Student: Two cavities that share one mechanical mode are supposed to convert photons from one frequency to another. But the cavities do not couple to each other. What carries the signal across?

Lecturer: A phonon does. Take two cavity modes a₁, a₂ and a mechanical mode b of angular frequency Ω, all bosonic annihilation operators. The displacement shifts each cavity frequency linearly, with a real coupling rate gᵢ:

H_int = −ħ Σᵢ gᵢ aᵢ†aᵢ (b + b†), i = 1, 2.

Cavity i loses energy at the total rate κᵢ. The part κ_ex,i goes into its port and the rest into an internal loss channel, and we define ηᵢ = κ_ex,i/κᵢ. The mechanical mode loses energy at the rate Γ. All frequencies and rates are in angular units. The baths are independent and Markovian. The mechanical bath has temperature T and occupation n_th = 1/[exp(ħΩ/k_BT) − 1], taken as constant across the conversion band. Apart from the pumps and the signal, the electromagnetic inputs are in vacuum.

Student: That interaction conserves the photon number of each cavity. I don't see how it converts anything.

Lecturer: It moves photons between the pump frequency and the resonance within each cavity. Pump both cavities coherently. In the frame rotating with its pump, write aᵢ = √Nᵢ + dᵢ, where Nᵢ is the mean number of pump photons in the cavity and the phase is chosen to make the amplitude real. Then

aᵢ†aᵢ = Nᵢ + √Nᵢ (dᵢ + dᵢ†) + dᵢ†dᵢ.

The first term exerts a static force. We measure b from the displaced equilibrium and let ωᵢ denote the cavity resonance including the resulting shift. We drop the remaining coupling through dᵢ†dᵢ, on the premises gᵢ ≪ κᵢ and ⟨dᵢ†dᵢ⟩ ≪ Nᵢ.

Now place each pump on the red sideband, at ωᵢ − Ω. Both dᵢ and b then oscillate freely at Ω. In the frame that removes this oscillation, with Gᵢ = gᵢ√Nᵢ,

H_int = −ħ Σᵢ Gᵢ [dᵢ†b + dᵢb† + dᵢ†b† exp(2iΩt) + dᵢb exp(−2iΩt)]. (1)

On the premise κᵢ, Gᵢ, Γ ≪ Ω we make the rotating-wave approximation and drop the last two terms. The first two swap excitations. A signal photon in cavity 1 becomes a pump photon plus a phonon, and that phonon joins a pump photon of cavity 2 to make a photon at ω₂.

Student: The terms you dropped create photon–phonon pairs from vacuum. At millikelvin temperatures that could compete with the thermal noise.

Lecturer: We will calculate their noise once we have the thermal noise to compare it with. The swap terms and the damping give the quantum Langevin equations

ddᵢ/dt = −(κᵢ/2)dᵢ + iGᵢb + ξᵢ,
db/dt = −(Γ/2)b + i Σᵢ Gᵢdᵢ + √Γ b_in, (2)

where ξᵢ = √κ_ex,i a_in,i + √(κᵢ − κ_ex,i) fᵢ. Here a_in,i enters through the port, fᵢ comes from the loss channel and b_in from the mechanical bath. Each input obeys [o(t), o†(t′)] = δ(t − t′), so ⟨o†o⟩ is a flux of quanta. In this sign convention the input–output relation is

a_out,i = √κ_ex,i dᵢ − a_in,i. (3)

Student: Those are three coupled equations. Must we assume that the cavities follow the mechanics instantly?

Lecturer: No, they are linear and we can solve them as they stand. Write each operator as o(t) = ∫ o(ω) exp(−iωt) dω/2π. Thus ω, with |ω| ≪ Ω, is the offset from resonance: a signal entering at ω₁ + ω leaves at ω₂ + ω. The cavity equation gives

dᵢ = χᵢ (iGᵢb + ξᵢ), χᵢ(ω) = 1/(κᵢ/2 − iω). (4)

Insert this into the mechanical equation. The product iGᵢ × iGᵢ gives −Gᵢ²χᵢb, which we move to the left side:

b = (√Γ b_in + iG₁χ₁ξ₁ + iG₂χ₂ξ₂)/D,
D(ω) = Γ/2 − iω + G₁²χ₁ + G₂²χ₂. (5)

By (3) and (4), the mechanical mode contributes i√κ_ex,2 G₂χ₂b to the output of port 2. The coefficients of a_in,1 and of b_in in a_out,2 are therefore

S₂₁ = −√(κ_ex,1 κ_ex,2) G₁G₂χ₁χ₂/D,
S₂ₘ = i√(κ_ex,2 Γ) G₂χ₂/D. (6)

Student: Is the efficiency a ratio of powers? The photons have different energies.

Lecturer: We define it as the ratio of converted photon flux to incident photon flux, η(ω) = |S₂₁|². The pumps supply or absorb the energy difference. Introduce the cooperativities Cᵢ = 4Gᵢ²/(κᵢΓ). At ω = 0 we have χᵢ = 2/κᵢ, so

Gᵢ²χᵢ = ΓCᵢ/2, κ_ex,i Gᵢ²χᵢ² = ηᵢΓCᵢ, D = (Γ/2)(1 + C₁ + C₂).

The squared numerator of S₂₁ is η₁η₂C₁C₂Γ². Dividing by D² gives

η(0) = η₁η₂ · 4C₁C₂/(1 + C₁ + C₂)². (7)

This is symmetric in the two indices, so the efficiency is the same in both directions.

Student: Then I'll turn up the second pump until every phonon is read out.

Lecturer: That sends (7) to zero, because D grows with C₂ and the signal then excites the mechanical mode less. Use the identity (1 + C₁ + C₂)² − (1 + C₁ − C₂)² = 4C₂(1 + C₁) to rewrite (7) as

η(0) = η₁η₂ [C₁/(1 + C₁)] × [1 − (1 + C₁ − C₂)²/(1 + C₁ + C₂)²].

At fixed C₁ the maximum lies at C₂ = 1 + C₁ and equals η₁η₂C₁/(1 + C₁). The efficiency stays below η₁η₂, and approaches it when the cooperativities are large and matched in this way.

The matching condition C₂ = 1 + C₁ shows up when we plot (7), divided by η₁η₂, against C₂ at the fixed values C₁ = 1, 10 and 100. Each curve peaks at the matched value and then falls toward zero as you keep turning up the second pump. A larger C₁ moves the peak to larger C₂ and lifts it toward the ceiling.

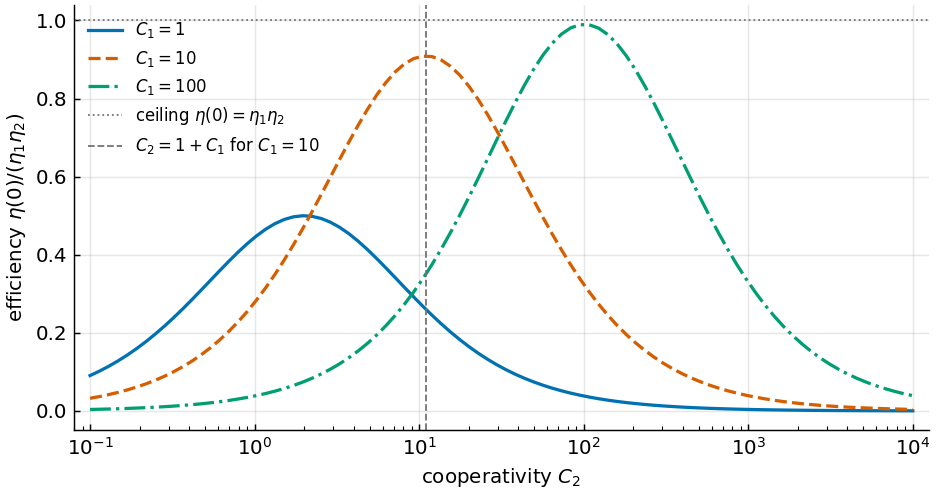

Student: Surely the signal still has to fit within the mechanical linewidth Γ.

Lecturer: It has to fit within the linewidth that the mode has with the pumps on. Define Γ_tot = Γ(1 + C₁ + C₂) and add the weak-coupling premise Γ_tot ≪ κ₁, κ₂. Since χᵢ = (2/κᵢ)/(1 − 2iω/κᵢ), we can replace χᵢ by 2/κᵢ for offsets of order Γ_tot. Then D = Γ_tot/2 − iω, so each cavity adds a damping rate ΓCᵢ, and

η(ω) = η₁η₂C₁C₂Γ²/(Γ_tot²/4 + ω²) = η(0)/(1 + 4ω²/Γ_tot²). (8)

The efficiency falls to half its peak at ω = ±Γ_tot/2. The bandwidth, defined as the full width at half maximum, is

Γ_tot = Γ(1 + C₁ + C₂). (9)

Student: Now the noise. There are five inputs. Why should the mechanical bath be singled out?

Lecturer: We define noise by counting photons. The spectral occupation n(ω) of a stationary field is given by ⟨o†(ω)o(ω′)⟩ = 2π n(ω) δ(ω − ω′), so that its flux is ∫ n(ω) dω/2π. By (3) to (5), a_out,2 is a linear combination of annihilation operators, and inputs in vacuum contribute nothing to this normally ordered average. The inputs are independent, so cross terms vanish too. With a signal of occupation n_sig at port 1,

n_out = |S₂₁|² n_sig + |S₂ₘ|² n_th = η(ω)(n_sig + n_add).

The second equality defines the added noise referred to port 1. It is the input occupation that would produce the same output as the bath does. In the ratio of the two amplitudes (6), the factor √κ_ex,2 G₂χ₂/D cancels:

n_add(ω) = n_th Γ/(κ_ex,1 G₁²|χ₁|²) = [n_th/(η₁C₁)] (1 + 4ω²/κ₁²).

At the band centre, and across the band under the weak-coupling premise, this is

n_add = n_th/(η₁C₁). (10)

Exchanging the indices gives n_th/(η₂C₂) for conversion from port 2 to port 1.

Student: That can't be right. The second pump damps the mechanical mode, so it cools it. Why is C₂ missing?

Lecturer: It does cool it. Without a signal, (5) gives in weak coupling

⟨b†b⟩ = ∫ Γn_th/(Γ_tot²/4 + ω²) dω/2π = Γn_th/Γ_tot = n_th/(1 + C₁ + C₂).

But the signal and the bath stand in the same numerator of (5). The bath drives the mode with spectral strength Γn_th, and the signal drives it with strength η₁C₁Γn_sig. Cavity 2 acts on their sum, so it changes both by the same factor and leaves their ratio as it was.

Student: You still owe me the pair creation.

Lecturer: Those terms of (1) add iGᵢdᵢ† exp(2iΩt) to the equation for b. The part of this drive at ω = 0 comes from dᵢ at the offset ω = −2·Ω, which to lowest order in Gᵢ is χᵢ(−2·Ω)ξᵢ. It enters as a creation operator, so the photon count now contains ⟨ξᵢξᵢ†⟩. By the commutators, its spectral strength in vacuum is κ_ex,i + (κᵢ − κ_ex,i) = κᵢ. Each cavity thus drives the mechanical mode with the extra strength

Gᵢ²κᵢ|χᵢ(−2·Ω)|² = ΓCᵢκᵢ²/[κᵢ² + (4·Ω)²].

This adds to Γn_th, so at the band centre, to this order,

n_add = (n_th + n_q)/(η₁C₁), n_q = Σᵢ Cᵢκᵢ²/[κᵢ² + (4·Ω)²]. (11)

Equation (10) is the thermal part, and it gives the total when n_q ≪ n_th.

Student: Show me that all these premises can hold together.

Lecturer: Take a model of a silicon nanobeam whose vibration couples to a microwave resonator, cavity 1, and to an optical mode, cavity 2. All the following parameters are assumed, so the results belong to the model.

Mechanical mode: Ω/2π = 2 GHz, Γ/2π = 1 kHz, and a bath at T = 50 mK with the pumps on.

Microwave cavity: κ₁/2π = 2 MHz, η₁ = 0.8, g₁/2π = 50 Hz, N₁ = 2.0 × 10⁶.

Optical cavity: κ₂/2π = 200 MHz, η₂ = 0.5, g₂/2π = 100 kHz.

The microwave pump gives C₁ = 10. We choose the matched value C₂ = 1 + C₁ = 11, which takes N₂ = 55 optical pump photons. Then G₁/2π = 70.7 kHz and G₂/2π = 742 kHz. The largest ratio in the rotating-wave premise is κ₂/Ω = 0.10, and the largest in the weak-coupling premise is Γ_tot/κ₁ = 0.011.

Equation (7) gives an efficiency of 0.364, against the ceiling η₁η₂ = 0.400. Equation (9) gives a bandwidth Γ_tot/2π = 22 kHz. Finding the half-maximum points of (6) numerically, without the weak-coupling step, gives 22.1 kHz.

The bath occupation is n_th = 0.172, so by (10) the thermal noise referred to the microwave input is 0.0215 photons. Pair creation contributes n_q = 0.0069, which is 4.0 percent of n_th, and by (11) it raises the added noise to 0.0223 photons.